# Handedness and the mass gap

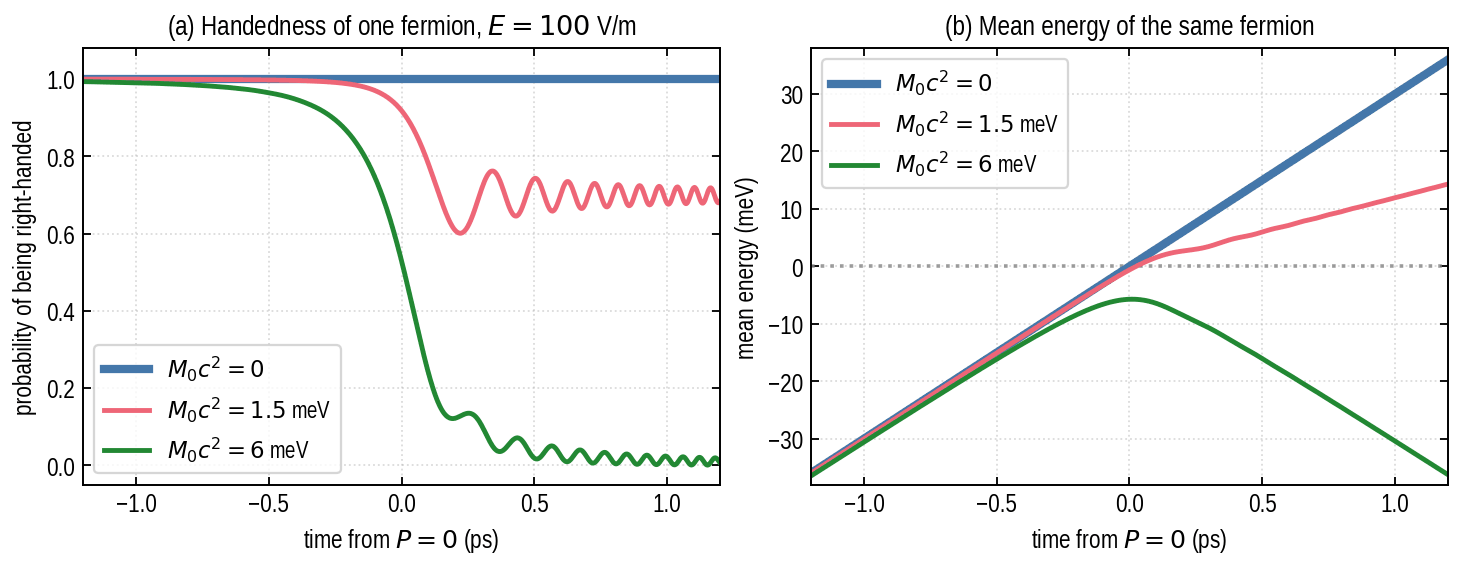

The curves solve the two-state time-dependent equation for an idealised fermion of charge $e$ in the lowest Landau level, with parallel fields. It starts in the lower energy branch; $P$ is its momentum along the fields, $M_0$ its mass.

**1. Does reversing handedness require a jump across the gap?**

Many expect so. Follow green through both panels: handedness reverses while the energy turns back below zero. The fermion stays almost entirely in the lower branch, whose character changes from right- to left-handed. Jumping the gap is what preserves handedness.

**2. Salmon ends near 14 meV in (b). Is there a level there?**

No. The branches then lie near $\pm36$ meV, so the mean gives an upper-branch probability of $(1+14/36)/2\approx0.7$. Find that height in (a): the salmon ripples centre on it, because the upper branch is now nearly pure right-handed.

**3. Can salmon predict green's final ripple centre?**

The Landau–Zener jump probability is $\exp[-\pi M_0^2c^3/(\hbar|qE|)]$, with charge $q$ and field $E$. Fourfold mass multiplies the exponent by 16: $0.7^{16}\approx0.003$. Green's ripples still centre higher at the right edge. There the lower branch itself retains a right-handed share of about $(M_0c^2/2cP)^2=(6/72)^2\approx0.007$, which raises the centre to about 0.01.